Dear colleague,

The minimum noise factor of a bipolar transistor with base resistance follows from three noise sources and one minimisation over the source impedance. For your SiGe HBT at 10 GHz the result to be derived is
\begin{equation}
F_{\min}\simeq 1+\frac1\beta+\sqrt{2g_m r_b\left(\frac1\beta+\frac{f^2}{f_T^2}\right)+\frac1\beta}\,,
\label{eq:short}
\end{equation}
for $\beta\gg1$ and small $r_b$. I first derive the minimum without these two approximations, so that their cost can be bounded.

\textbf{Premises and conventions.} The transistor is in forward active operation in common emitter. Its current gain $\beta$ is the same for direct current and for slow small signals, so $I_B=I_C/\beta$. The collector current follows the ideal exponential law, which gives $g_m=qI_C/(k_BT)$. The device temperature $T$ equals the reference temperature $T_0=290$ K of the source. A resistance $r_b$ lies in series with the base; emitter and collector resistances and feedback from the collector are left out of the model. With $C$ the capacitance from the internal base to the emitter and $f_T=g_m/(2\pi C)$, the admittance at the internal base is
\begin{equation}
y=\frac{g_m}{\beta}+j2\pi fC=g_mY,\qquad Y=\frac1\beta+ju,\qquad u=\frac{f}{f_T}.
\label{eq:y}
\end{equation}
The short-circuit current gain is thus $1/Y$, and its magnitude tends to $f_T/f$ for $f\gg f_T/\beta$.

All spectral densities are one-sided, per hertz. The two shot-noise currents and the thermal voltages of $r_b$ and of the source resistance $R_s$ are mutually independent:
\begin{equation}
S_{i_b}=2qI_B=\frac{2k_BTg_m}{\beta},\quad S_{i_c}=2qI_C=2k_BTg_m,\quad S_{e_b}=4k_BTr_b,\quad S_{e_s}=4k_BTR_s .
\label{eq:S}
\end{equation}
The noise factor $F$ is the total output noise density divided by the part due to the source. I evaluate it from the short-circuit output current. A noiseless load scales every contribution by the same factor and leaves $F$ unchanged.

\textbf{Referring the noise to the input.} Let the source impedance be $R_s+jX$, and write $Z=R+jX$ with $R=R_s+r_b$. Current balance at the internal base, whose voltage is $v$, reads
\begin{equation}
\frac{e_s+e_b-v}{Z}+i_b=yv
\quad\Longrightarrow\quad
v=\frac{e_s+e_b+Zi_b}{1+yZ}.
\end{equation}
The output current is $g_mv+i_c$. Taking the factor $g_m/(1+yZ)$ out of it leaves an equivalent voltage in series with the source,
\begin{equation}
e_{\rm eq}=e_s+e_b+Zi_b+\left(\frac1{g_m}+YZ\right)i_c .
\label{eq:eeq}
\end{equation}
Because the sources are independent, their cross terms average to zero. Dividing the density of $e_{\rm eq}$ by $4k_BTR_s$ gives
\begin{equation}
F=1+\frac{r_b}{R_s}+\frac{g_m}{2R_s}\left[\frac{|Z|^2}{\beta}+\left|\frac1{g_m}+YZ\right|^2\right].
\label{eq:F}
\end{equation}
To expand the last square, use ${\rm Re}(YZ)=R/\beta-uX$ and $|Y|^2=1/\beta^2+u^2$. With the abbreviation
\begin{equation}
a=\frac1\beta+\frac1{\beta^2}+u^2
\end{equation}
the noise factor becomes
\begin{equation}
F=1+\frac{r_b}{R_s}+\frac{g_m}{2R_s}\left[a(R^2+X^2)+\frac1{g_m^2}+\frac{2}{g_m}\left(\frac R\beta-uX\right)\right].
\label{eq:Fexp}
\end{equation}

\textbf{The best reactance.} The terms in $X$ form a parabola that opens upwards, since $a>0$. Completing the square,
\begin{equation}
aX^2-\frac{2uX}{g_m}=a\left(X-\frac{u}{g_ma}\right)^2-\frac{u^2}{g_m^2a},
\end{equation}
puts the minimum at
\begin{equation}
X_{\rm opt}=\frac{u}{g_ma}.
\label{eq:X}
\end{equation}
This value is positive, hence inductive, and does not depend on $R_s$. We may therefore insert it first and minimise over $R_s$ afterwards, and the outcome is the joint minimum. The constant left in the bracket is
\begin{equation}
\frac1{g_m^2}\left(1-\frac{u^2}{a}\right)=\frac{1}{g_m^2a}\,\frac1\beta\left(1+\frac1\beta\right).
\end{equation}
Now put $R=R_s+r_b$, so that $R^2/R_s=R_s+2r_b+r_b^2/R_s$, and collect powers of $R_s$:
\begin{equation}
F=1+\frac1\beta+g_mar_b+\frac{g_ma}{2}R_s+\frac{Q}{R_s},
\label{eq:FR}
\end{equation}
\begin{equation}
Q=r_b\left(1+\frac1\beta\right)+\frac{g_mar_b^2}{2}+\frac{1+1/\beta}{2\beta g_ma}.
\end{equation}

\textbf{The best resistance.} For positive $p$, $Q$ and $R_s$,
\begin{equation}
pR_s+\frac{Q}{R_s}=\left(\sqrt{pR_s}-\sqrt{\frac{Q}{R_s}}\right)^2+2\sqrt{pQ}\;\ge\;2\sqrt{pQ},
\end{equation}
with equality at $R_s=\sqrt{Q/p}$. Here $p=g_ma/2$, so
\begin{equation}
R_{\rm opt}=\sqrt{r_b^2+\frac{2r_b(1+1/\beta)}{g_ma}+\frac{1+1/\beta}{\beta g_m^2a^2}}
\label{eq:R}
\end{equation}
and the minimum of the model is
\begin{equation}
F_{\min}=1+\frac1\beta+g_mr_ba+\sqrt{2g_mr_ba\left(1+\frac1\beta\right)+(g_mr_ba)^2+\frac1\beta\left(1+\frac1\beta\right)}.
\label{eq:exact}
\end{equation}
For $r_b=0$ the quantity $a$ drops out, and with it the frequency. In this model the minimum noise factor therefore depends on frequency through the base resistance alone.

\textbf{Large current gain.} Define
\begin{equation}
x=g_mr_b\left(\frac1\beta+u^2\right).
\end{equation}
The extra term $1/\beta^2$ in $a$ is at most $1/\beta$ times $1/\beta+u^2$, so $x\le g_mr_ba\le x(1+1/\beta)$. Each term under the root in (\ref{eq:exact}) then exceeds its counterpart in
\begin{equation}
F_\beta=1+\frac1\beta+x+\sqrt{2x+x^2+\frac1\beta}
\label{eq:beta}
\end{equation}
by a factor between 1 and $(1+1/\beta)^2$. Hence $F_{\min}-1-1/\beta$ exceeds $F_\beta-1-1/\beta$ by a factor between 1 and $1+1/\beta$, and for $\beta\gg1$ we may use $F_\beta$.

\textbf{Small base resistance.} Dropping $x$ outside the root and $x^2$ inside it turns (\ref{eq:beta}) into (\ref{eq:short}), whose right-hand side I call $F_0$. With $A=2x+1/\beta$ the omitted part is
\begin{equation}
F_\beta-F_0=x+\frac{x^2}{\sqrt{A+x^2}+\sqrt A}\le x+\frac{x^2}{2\sqrt A}.
\end{equation}
Since $F_0-1\ge\sqrt A$ and $A\ge2x$, division gives
\begin{equation}
0\le\frac{F_\beta-F_0}{F_0-1}\le\sqrt{\frac x2}+\frac x4 .
\label{eq:bound}
\end{equation}
The short formula thus holds for $x\ll1$. This condition follows from an $r_b$ that is small compared with the input impedance $1/|y|$ whenever $f\le f_T$: then $u^2\le u$, and
\begin{equation}
x\le g_mr_b\left(\frac1\beta+u\right)\le\sqrt2\,g_mr_b\sqrt{\frac1{\beta^2}+u^2}=\sqrt2\,r_b|y| .
\end{equation}
The term $1/\beta$ outside the root is kept so that (\ref{eq:short}) agrees with (\ref{eq:beta}) at $r_b=0$.

\textbf{Your transistor at 10 GHz.} The setting fixes $f_T=200$ GHz, hence $u=0.050$. For the model device I assume a collector current of 2 mA, a current gain $\beta=300$ and a base resistance of 10 $\Omega$. Step by step:

\begin{itemize}
\item The transconductance is $g_m=80.0$ mA/V, so $g_mr_b=0.800$.
\item The ratio of $r_b$ to the input impedance is $r_b|y|=0.0401$, and $x=0.00467$.
\item Under the root of (\ref{eq:short}) stand $2x=0.00934$ from the base resistance and $1/\beta=0.00333$ from the base current. The base resistance gives the larger part.
\end{itemize}

The short formula then yields
\begin{equation}
F_{\min}\simeq 1.116,\qquad 10\log_{10}F_{\min}\simeq 0.476\ {\rm dB}.
\end{equation}
The unapproximated minimum (\ref{eq:exact}) is 1.121, or 0.496 dB. Relative to the excess $F_0-1$, the step from $F_\beta$ to $F_0$ costs 4.1 percent, within the bound of 4.9 percent from (\ref{eq:bound}).

Frequency $f$ is varied in the figure, which shows $10\log_{10}F_{\min}$ from the full minimum (\ref{eq:exact}) and from the short formula (\ref{eq:short}), with $f_T=200$ GHz, $I_C=2$ mA, $\beta=300$, $r_b=10$ $\Omega$ and $T=290$ K held fixed. The two curves lie close together at low frequency and separate as $f$ rises, where the short formula gives too low a value. The third curve, the full minimum for $r_b=0$, stays flat, so the whole rise with frequency comes from the base resistance.

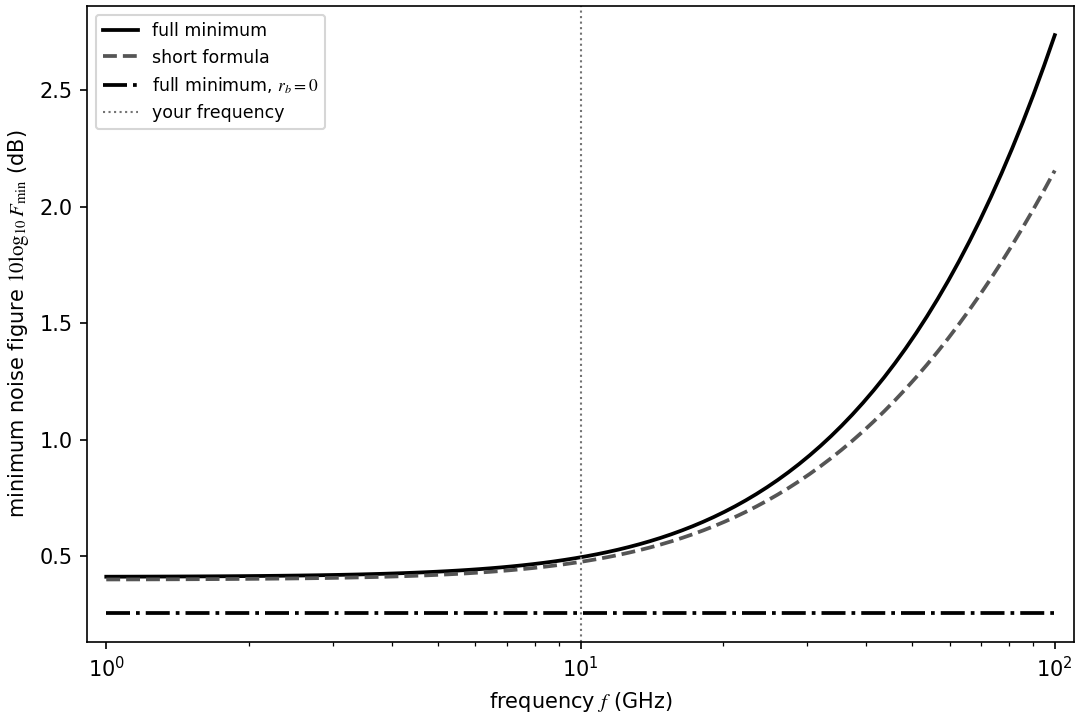

To reach this minimum, the matching network must present $R_{\rm opt}=241$ $\Omega$ in series with an inductive reactance $X_{\rm opt}=107$ $\Omega$ at the external base terminal. These numbers belong to the model with the assumed current, gain and base resistance; with your own values of the three, equations (\ref{eq:X}), (\ref{eq:R}) and (\ref{eq:exact}) give the model's source impedance and noise factor for your device.